# Standing spin waves with surface-anisotropy pinning

## Statement

A film of thickness $d$ occupies $-d/2<z<d/2$ and is magnetised along its normal $\hat z$. Each face carries the energy per area $K_s\sin^2\theta$, where $\theta$ is the angle between the local magnetisation and its static direction, and $K_s>0$. With exchange stiffness $A$, the small-amplitude standing modes that are uniform in the film plane have real wavenumbers $k>0$ obeying

$$k\tan\frac{kd}{2}=\frac{K_s}{A}\quad\text{(even modes)},\qquad k\cot\frac{kd}{2}=-\frac{K_s}{A}\quad\text{(odd modes)}.$$

With $\eta=K_sd/A$ there is one mode for each $n=0,1,2,\dots$, even in $z$ for even $n$ and odd for odd $n$, and

$$k_nd=n\pi+2\arctan\frac{\eta}{k_nd},\qquad n\pi<k_nd<(n+1)\pi .$$

As $\eta$ grows from 0 to infinity, $k_nd$ rises from the free value $n\pi$ to the pinned value $(n+1)\pi$. The angular frequencies are

$$\omega_n=\gamma\left(B_i+\frac{2A}{M_s}k_n^2\right),\qquad B_i=B_0-\mu_0M_s .$$

## Premises and conventions

1. The magnetisation is $M_s\mathbf m$ with $|\mathbf m|=1$ and uniform $M_s$. The exchange energy density is $A|\partial_z\mathbf m|^2$.
2. A static field $B_0$ (a flux density, in tesla) points along $+\hat z$, and $B_i>0$. The film is laterally infinite, and $\mathbf m$ depends on $z$ and time alone.
3. The motion follows the undamped Landau–Lifshitz equation $\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}$ with $\gamma=g\mu_B/\hbar>0$. Fields are magnetostatic, and eddy currents are left out.
4. Bulk anisotropy is absent. The faces carry energy but no magnetic moment of their own.
5. The transverse part $\mathbf u=(m_x,m_y)$ is small, and the equations of motion are kept to first order in it.

## Proof

### Step 1: energy to second order

Since $m_z=\sqrt{1-|\mathbf u|^2}$, one has $m_z\simeq1-|\mathbf u|^2/2$. The term $(\partial_zm_z)^2$ is therefore of fourth order, and exchange contributes $A|\partial_z\mathbf u|^2$.

The transverse magnetisation depends on $z$ alone, so it has no divergence and no normal component at the faces. It creates no magnetostatic field. The normal component creates a demagnetising field $\mathbf H_d$ with $\mu_0\mathbf H_d=-\mu_0M_sm_z\hat z$, and the corresponding energy density is $\tfrac12\mu_0M_s^2m_z^2$. Adding the Zeeman density $-M_sB_0m_z$ and dropping constants gives

$$\tfrac12M_sB_0|\mathbf u|^2-\tfrac12\mu_0M_s^2|\mathbf u|^2=\tfrac12M_sB_i|\mathbf u|^2 .$$

At the faces $\sin^2\theta=|\mathbf u|^2$. The energy per area is thus

$$E=\int_{-d/2}^{d/2}\left(A|\partial_z\mathbf u|^2+\tfrac12M_sB_i|\mathbf u|^2\right)dz+K_s\sum_{\rm faces}|\mathbf u|^2 .$$

Every term is non-negative, and $E>0$ for $\mathbf u\neq0$, so the normal state is stable against these deviations.

### Step 2: bulk equation and surface condition

Vary $\mathbf u$ and integrate the exchange term by parts. With $\partial_n$ the derivative along the outward normal,

$$\delta E=\int_{-d/2}^{d/2}\left(-2A\,\partial_z^2\mathbf u+M_sB_i\mathbf u\right)\cdot\delta\mathbf u\,dz+\sum_{\rm faces}2\left(A\,\partial_n\mathbf u+K_s\mathbf u\right)\cdot\delta\mathbf u .$$

The effective field is $-1/M_s$ times the variational derivative of the energy. Its part perpendicular to $\mathbf m$, the part that exerts torque, is to first order

$$\mathbf b=\frac{2A}{M_s}\partial_z^2\mathbf u-B_i\mathbf u,\qquad \partial_t\mathbf u=-\gamma\,\hat z\times\mathbf b .$$

The surface term in $\delta E$ represents a finite torque per area. A layer of thickness $\varepsilon$ at the face holds an angular momentum per area proportional to $\varepsilon$. As $\varepsilon\to0$ with bounded $\partial_t\mathbf u$, the total torque on the layer must vanish, hence

$$A\,\partial_n\mathbf u+K_s\mathbf u=0\quad\text{at both faces.}$$

### Step 3: reduction to one amplitude

Put $m_x+im_y=u(z)e^{i\omega t}$. The operation $\hat z\times$ turns a transverse vector by $90^\circ$, which multiplies its complex form by $i$. The equation of motion becomes

$$\omega u=\gamma\left(B_iu-\frac{2A}{M_s}u''\right).$$

Defining $k^2$ by $\omega=\gamma(B_i+2Ak^2/M_s)$ leaves

$$u''=-k^2u,\qquad \pm Au'+K_su=0\ \text{ at } z=\pm d/2 .$$

### Step 4: $k^2$ is real and positive

Multiply $-u''=k^2u$ by $u^*$, integrate by parts and insert the surface conditions:

$$k^2\int_{-d/2}^{d/2}|u|^2dz=\int_{-d/2}^{d/2}|u'|^2dz+\frac{K_s}{A}\left(|u(d/2)|^2+|u(-d/2)|^2\right).$$

The right side is real and non-negative. It could vanish only for a constant $u$ that is zero at the faces, hence for $u=0$. So $k^2>0$, and $k>0$ may be chosen.

### Step 5: the two quantisation conditions

The general solution is $u=a\cos kz+b\sin kz$. The sum and the difference of the two surface conditions separate the coefficients:

$$a\left(K_s\cos\frac{kd}{2}-Ak\sin\frac{kd}{2}\right)=0,\qquad b\left(K_s\sin\frac{kd}{2}+Ak\cos\frac{kd}{2}\right)=0 .$$

If the first bracket vanishes, $\cos(kd/2)\ne0$, because otherwise $Ak\sin(kd/2)=\pm Ak\neq0$ would remain. Division by $A\cos(kd/2)$ gives the even condition. In the same way, $\sin(kd/2)\neq0$ when the second bracket vanishes, and division by $A\sin(kd/2)$ gives the odd condition.

Both brackets cannot vanish at one $k$: the product of the two conditions would read $k^2=-(K_s/A)^2$. Each mode therefore has definite parity.

### Step 6: counting and ordering

Let $x=kd$. The conditions are $x\tan(x/2)=\eta$ and $-x\cot(x/2)=\eta$.

- **Even modes.** A positive left side requires $2j\pi<x<(2j+1)\pi$ with $j=0,1,\dots$. There $x\tan(x/2)$ increases from 0 to infinity, which gives one root.
- **Odd modes.** A positive left side requires $(2j+1)\pi<x<(2j+2)\pi$. There $-x\cot(x/2)$ has the derivative $-\cot(x/2)+x/[2\sin^2(x/2)]>0$ and increases from 0 to infinity, which again gives one root.

Numbering the intervals by $n=2j$ and $n=2j+1$ gives one root $x_n$ in each interval $(n\pi,(n+1)\pi)$. In both cases

$$\tan\frac{x_n-n\pi}{2}=\frac{\eta}{x_n},$$

whose inversion on this interval is the arctangent formula of the statement. Because the left sides increase with $x$, each $x_n$ increases with $\eta$. The endpoints of the intervals are the limits $\eta\to0$ and $\eta\to\infty$. This completes the proof.

## Limiting forms

For $\eta\to0$, the lowest mode has $x_0\tan(x_0/2)\to x_0^2/2$, and for $n\ge1$ the arctangent is replaced by its argument:

$$k_0^2\to\frac{2K_s}{Ad},\qquad k_nd\to n\pi+\frac{2\eta}{n\pi}\quad(n\ge1).$$

The lowest frequency then becomes $\omega_0\to\gamma[B_i+4K_s/(M_sd)]$, in which $A$ has cancelled.

For $\eta\to\infty$ at fixed $n$, the identity $\arctan(\eta/x)=\pi/2-\arctan(x/\eta)$ gives

$$k_nd\to(n+1)\pi\left(1-\frac{2}{\eta}\right).$$

At fixed $\eta$, the shift from the free value, $2\arctan(\eta/x_n)$, decreases with $n$ because $x_n$ increases. Higher modes lie closer to free quantisation.

## Numerical illustration

Consider a model film of Permalloy type, 100 nm thick, magnetised along its normal in a field $B_0=$ 1.5 T. The assumed model parameters are $A=$ 10⁻¹¹ J/m, $K_s=$ 5 × 10⁻⁴ J/m² at each face, $\mu_0M_s=$ 1 T and $g=$ 2. They give $B_i=$ 0.500 T and

$$\eta=\frac{K_sd}{A},$$

with the value 5. Solving the even and odd conditions in their respective intervals gives the following modes, with $f_n=\omega_n/2\pi$.

| $n$ | Parity | Free $kd/\pi$ | Solved $k_nd/\pi$ | Pinned $kd/\pi$ | $2Ak_n^2/M_s$ (mT) | $f_n$ (GHz) |
|---|---|---|---|---|---|---|
| 0 | even | 0 | 0.727 | 1 | 13.1 | 14.36 |
| 1 | odd | 1 | 1.52 | 2 | 57.0 | 15.59 |
| 2 | even | 2 | 2.38 | 3 | 140 | 17.92 |
| 3 | odd | 3 | 3.29 | 4 | 268 | 21.50 |

The lowest mode has $k_0=$ 0.0228 nm⁻¹. Its shift from free quantisation is 0.727 in units of $\pi$, while that of the $n=3$ mode is 0.287. In this model film the same surface energy thus moves the lowest mode further towards the pinned limit than the higher ones.

The surface parameter $\eta$ is varied on a logarithmic scale, and the curves show the shift $k_nd/\pi-n$ from free quantisation, which depends on $\eta$ and $n$ alone. Each shift rises from near 0, the free limit, to near 1, the pinned limit, and the higher modes need a larger $\eta$ to reach the same shift. The vertical line marks the model film with $\eta=$ 5.

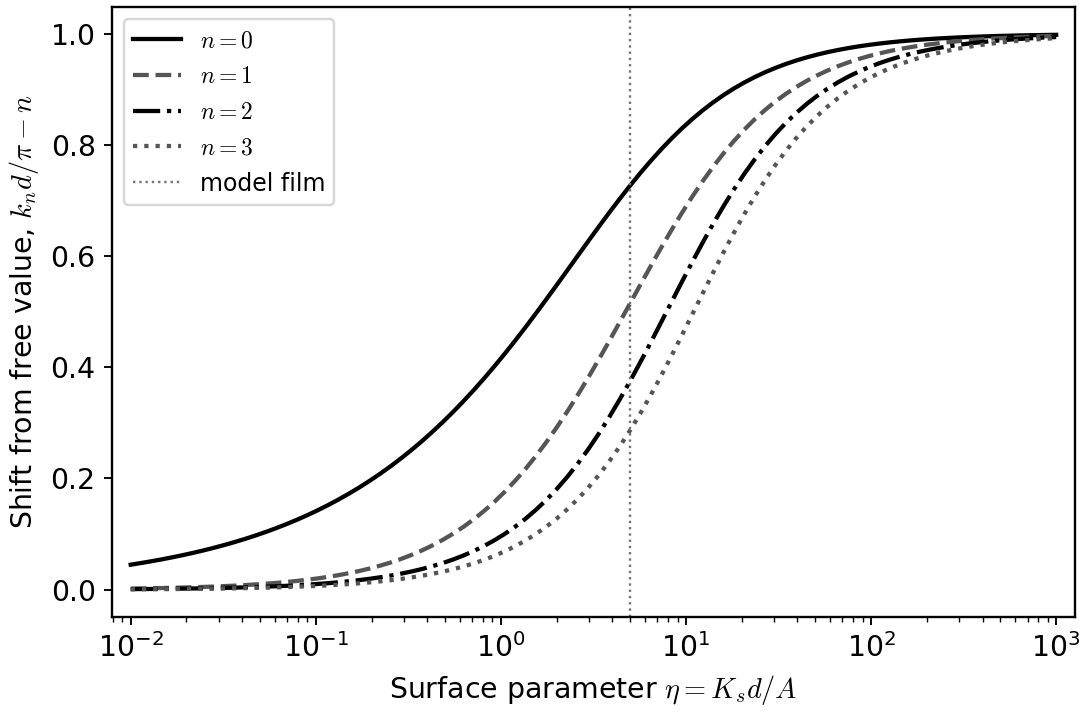

